# Moment conversion for log-normal particle distributions

## What is claimed

**Lecturer:** A test aerosol is described by how many particles it has at each diameter, but it loads an air filter with particle volume. The passage from number to volume needs two formulas. Let $D_0$ be the number-median diameter, $s>1$ the geometric standard deviation, and $L=\ln s$. For every real $p$, the mean of $D^p$ per particle is

$$M_p=\langle D^p\rangle=D_0^{\,p}\,e^{p^2L^2/2},$$

and the median of the distribution in which each particle counts with weight $D^p$ is

$$D_p=D_0\,e^{pL^2}.$$

At $p=0$ the second formula returns $D_0$, so the notation is consistent.

**Student:** One exponent has $p^2/2$ and the other has $p$. If both describe the same particles, I suspect that one of them is wrong.

**Lecturer:** They answer different questions. The first gives an average, the second a dividing point. I will derive each one separately and then show that the second follows from the first by a derivative.

## Premises

**Student:** Then state what you assume. "Log-normal" seems to mean taking the logarithm of a length, which has no meaning.

**Lecturer:** I take the logarithm of a ratio of lengths. The premise is that

$$u=\ln\frac{D}{D_0}$$

is normally distributed over the particles, with mean zero and standard deviation $L$. Each particle counts once. With the standard normal cumulative function

$$\Phi(z)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{z}e^{-t^2/2}\,dt,$$

the fraction of particles with diameter at most $D$ is

$$F(D)=\Phi\!\left(\frac{\ln(D/D_0)}{L}\right).$$

The integrand of $\Phi$ is even and its integral over the whole line is one, so $\Phi(0)=1/2$. Therefore $F(D_0)=1/2$, and $D_0$ is indeed the number median.

**Student:** And the density? I would write a Gaussian in $\ln D$ and stop there.

**Lecturer:** That would be the density per unit of $u$:

$$g(u)=\frac{1}{\sqrt{2\pi}\,L}\,e^{-u^2/(2L^2)}.$$

The density per unit of diameter is the derivative of $F$. The chain rule brings in $du/dD=1/D$:

$$f(D)=\frac{dF}{dD}=\frac{1}{\sqrt{2\pi}\,L\,D}\exp\!\left[-\frac{\ln^2(D/D_0)}{2L^2}\right].$$

The two densities describe the same particles, because $f(D)\,dD=g(u)\,du$. If you dropped the factor $1/D$ and still integrated over $D$, you would compute a moment whose order is too high by one.

## The moment per particle

**Student:** Before you integrate, let me object to the result. Half the particles are smaller than $D_0$ and half are larger. The deviations should cancel, and the mean volume should be the volume of the median particle.

**Lecturer:** The deviations cancel in $u$, but not in $D^p$. Put $D=D_0e^u$ into the definition of the moment:

$$M_p=\int_0^\infty D^p f(D)\,dD=D_0^{\,p}\int_{-\infty}^{\infty}e^{pu}g(u)\,du .$$

The limits follow from $u\to-\infty$ as $D\to0$ and $u\to\infty$ as $D\to\infty$. Since $g$ is even, replacing $u$ by $-u$ leaves the integral unchanged. The average of the two forms is

$$\frac{M_p}{D_0^{\,p}}=\int_{-\infty}^{\infty}\cosh(pu)\,g(u)\,du .$$

Now pair a particle of diameter $D_0e^{u}$ with one of diameter $D_0e^{-u}$. Their densities in $u$ are equal, and the mean of their $p$-th powers is $D_0^{\,p}\cosh(pu)$. For $pu\neq0$ this exceeds $D_0^{\,p}$. Hence $M_p>D_0^{\,p}$ whenever $p\neq0$.

**Student:** So the larger partner gains more than the smaller one loses. That gives me a direction, not a value. And $e^{pu}$ grows without bound, so why is the integral finite?

**Lecturer:** Completing the square settles both points. The total exponent is

$$pu-\frac{u^2}{2L^2}=-\frac{1}{2L^2}\left(u^2-2pL^2u\right).$$

Add and subtract $p^2L^4$ inside the bracket:

$$u^2-2pL^2u=(u-pL^2)^2-p^2L^4 .$$

Therefore

$$pu-\frac{u^2}{2L^2}=\frac{p^2L^2}{2}-\frac{(u-pL^2)^2}{2L^2}.$$

The first term on the right does not depend on $u$ and leaves the integral as a factor:

$$M_p=D_0^{\,p}e^{p^2L^2/2}\;\frac{1}{\sqrt{2\pi}\,L}\int_{-\infty}^{\infty}e^{-(u-pL^2)^2/(2L^2)}\,du .$$

Set $z=(u-pL^2)/L$, so that $du=L\,dz$. The limits remain infinite, and the Gaussian integral $\int_{-\infty}^{\infty}e^{-z^2/2}dz=\sqrt{2\pi}$ turns everything after the exponential factor into one. Thus

$$\boxed{M_p=D_0^{\,p}\,e^{p^2L^2/2}}$$

The integral is finite for every real $p$, because the quadratic term in the exponent outweighs the linear one at both ends.

**Student:** Does that include negative and fractional $p$?

**Lecturer:** Yes. The algebra used that $p$ is real, and nowhere that it is positive or an integer.

## The median of the weighted distribution

**Student:** For the volume I would now take the cube root of $M_3$ and call it the volume median.

**Lecturer:** That cube root is the diameter of a particle of average volume. The volume median is the diameter below which half of the total volume lies. To find it, define the share of the total of $D^p$ carried by particles up to diameter $D$:

$$W_p(D)=\frac{1}{M_p}\int_0^{D}x^p f(x)\,dx .$$

For spheres, the volume of one particle is $\pi D^3/6$. The factor $\pi/6$ appears in both numerator and denominator and cancels, so $W_3$ is the cumulative volume distribution. In the same way $W_2$ is the cumulative surface distribution.

**Student:** Do you need a new integral for it?

**Lecturer:** No, the completed square still applies. What changes is the upper limit. With $x=D_0e^{u}$,

$$W_p(D)=\frac{D_0^{\,p}e^{p^2L^2/2}}{M_p}\,\frac{1}{\sqrt{2\pi}\,L}\int_{-\infty}^{\ln(D/D_0)}e^{-(u-pL^2)^2/(2L^2)}\,du .$$

The leading fraction is one, by the moment formula. The substitution $z=(u-pL^2)/L$ gives

$$W_p(D)=\Phi\!\left(\frac{\ln(D/D_0)-pL^2}{L}\right).$$

The median is where $W_p=1/2$. Since $\Phi$ is strictly increasing and $\Phi(0)=1/2$, there is one such point, and there the argument vanishes:

$$\ln\frac{D_p}{D_0}=pL^2,\qquad\boxed{D_p=D_0\,e^{pL^2}}$$

**Student:** Weighting by $D^3$ stretches the large end. I would expect the distribution to become wider as well.

**Lecturer:** On the logarithmic axis it does not. Multiplication by $e^{pu}$ adds a term linear in $u$ to the exponent. The coefficient of $u^2$ stays $-1/(2L^2)$, and that coefficient fixes the standard deviation. The weighted distribution is therefore log-normal with the same $s$ and a shifted median. On the diameter axis your expectation is right for $p>0$: all diameters at fixed cumulative fraction are multiplied by $e^{pL^2}$, and so are the distances between them.

## Why one exponent is quadratic and the other linear

**Student:** You promised a link between $p^2/2$ and $p$.

**Lecturer:** Take the logarithm of the scaled moment and differentiate with respect to $p$:

$$\frac{d}{dp}\ln\frac{M_p}{D_0^{\,p}}=\frac{\int u\,e^{pu}g(u)\,du}{\int e^{pu}g(u)\,du}.$$

The right side is the mean of $u$ in the $p$-weighted distribution. That distribution is normal in $u$, so its mean equals its median, $\ln(D_p/D_0)$. The left side is the derivative of $p^2L^2/2$, which is $pL^2$. The linear exponent is the derivative of the quadratic one.

**Student:** You moved a derivative through an integral over an infinite range.

**Lecturer:** For $|p|\le P$, the differentiated integrand is bounded in magnitude by $|u|\,e^{P|u|}g(u)$. This bound does not depend on $p$, and its integral is finite because of the Gaussian factor. The dominated convergence theorem then permits the exchange. Any $p$ lies in such an interval.

## Starting from another median

**Student:** Suppose I am told the volume median $D_3$ instead of $D_0$. May I put it into the moment formula in place of $D_0$?

**Lecturer:** No. Convert first. From $D_0=D_pe^{-pL^2}$, the moment of order $q$ per particle is

$$M_q=\left(D_pe^{-pL^2}\right)^q e^{q^2L^2/2}=D_p^{\,q}\,e^{q^2L^2/2-pqL^2}.$$

For $p=q=3$ the exponent is $9L^2/2-9L^2=-9L^2/2$. The mean cubed diameter therefore has two forms:

$$M_3=D_0^{\,3}\,e^{9L^2/2}=D_3^{\,3}\,e^{-9L^2/2}.$$

**Student:** Then the median particle by number is too small to represent the mean volume, and the median particle by volume is too large, by the same factor.

**Lecturer:** Yes. Multiplying the two forms gives $M_3^2=D_0^{\,3}D_3^{\,3}$, so the mean cubed diameter is the geometric mean of the two cubes. The diameter of average volume is

$$M_3^{1/3}=D_0e^{3L^2/2}=\sqrt{D_0D_3}.$$

It lies between the two medians and coincides with neither when $L>0$.

## Volume loading of an air filter

**Student:** Show me what this does to a filter.

**Lecturer:** Here are the premises of the model. The test aerosol consists of spheres with the log-normal number distribution above. Its number concentration $N$ upstream is constant. The particles move with the air toward the filter at face velocity $U$, the volume flow of air divided by the face area. The filter retains every particle that arrives, and particles keep their volume after capture. The volume loading $w$ is the volume of particle material per face area; pores between deposited particles are not counted.

In time $t$, a column of air of length $Ut$ passes each unit of face area. It brings $NUt$ particles per area, each with mean volume $\pi M_3/6$. Hence

$$w=NUt\,\frac{\pi}{6}\,M_3=\frac{\pi}{6}\,NUt\,D_0^{\,3}\,e^{9L^2/2}.$$

**Student:** What if the filter retained some sizes better than others?

**Lecturer:** Then the retained fraction $E(D)$ would stand under the integral, and $M_3$ would be replaced by $\int_0^\infty E(D)\,D^3f(D)\,dD$. Complete retention means $E=1$, which gives back $M_3$.

For the numbers, take an assumed number median of 200 nm and an assumed geometric standard deviation of 1.8. The test runs at a concentration of 10⁴ particles per cm³ and a face velocity of 0.05 m/s for 36000 s.

First, $L=\ln s$ is 0.5878, and the factor $e^{9L^2/2}$ is 4.73. The remaining steps are:

| Quantity | Formula | Value |
|---|---|---|
| Particles per face area | $NUt$ | 1.80 × 10¹³ m⁻² |
| Mean particle volume | $\pi M_3/6$ | 1.98 × 10⁷ nm³ |
| Volume loading | $w$ | 0.357 cm³/m² |
| Diameter of average volume | $D_0e^{3L^2/2}$ | 336 nm |
| Volume median | $D_3=D_0e^{3L^2}$ | 564 nm |

**Student:** My first guess was to give every particle the median diameter.

**Lecturer:** With $D_0$ for every particle, the loading would come out as 0.0754 cm³/m². With $D_3$ for every particle it would be 1.69 cm³/m². The correct value for this model is the geometric mean of the two.

**Student:** I still distrust the large end. The log-normal form has no largest particle. What if a pre-separator removed everything above some diameter $D_c$ and left the smaller particles as they were?

**Lecturer:** Then the volume integral stops at $D_c$. By the definition of $W_3$,

$$\int_0^{D_c}D^3f(D)\,dD=M_3\,W_3(D_c),$$

so the loading becomes $w\,W_3(D_c)$. Choose $D_c=D_3$. Since $W_3(D_3)=1/2$, the loading is halved, to 0.178 cm³/m². The number fraction removed is

$$1-F(D_3)=1-\Phi\!\left(\frac{3L^2}{L}\right)=1-\Phi(3L),$$

which is 0.0389 for this aerosol.

How much of the particle number, and how much of the volume, lies below a given diameter? The plot shows $F(D)$ and $W_3(D)$ before any pre-separation, for a number median of 200 nm and a geometric standard deviation of 1.8; on the logarithmic axis the volume curve is the number curve shifted to larger diameters. At $D_3$ the volume curve reaches one half, while the number curve leaves only a fraction 0.0389 of the particles above that diameter.

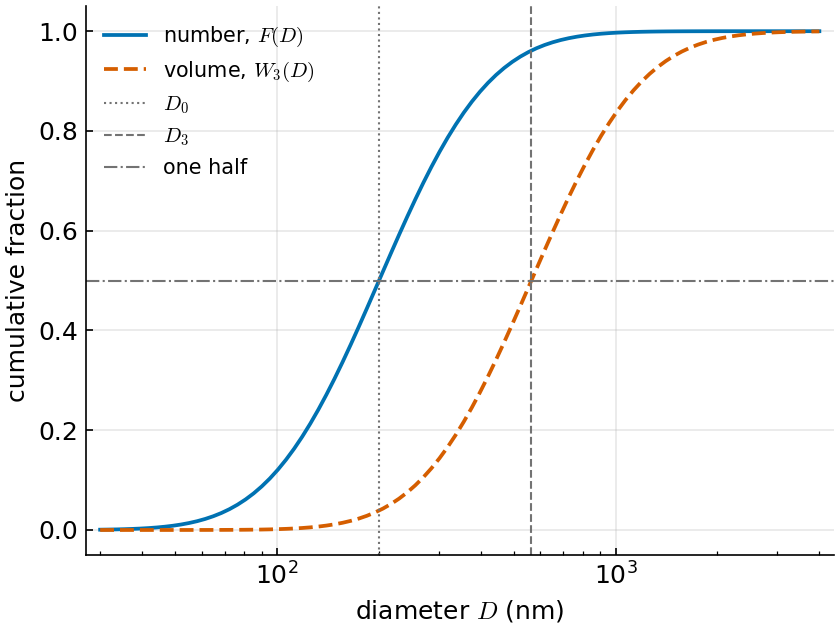

**Student:** So that fraction of the particles carries half of the volume on the filter.

**Lecturer:** Yes, and the same number appears at the small end. The volume share of particles below $D_0$ is $W_3(D_0)=\Phi(-3L)=1-\Phi(3L)$. The smaller half of the particles by number carries a fraction 0.0389 of the volume, and the larger half carries the remaining 0.961.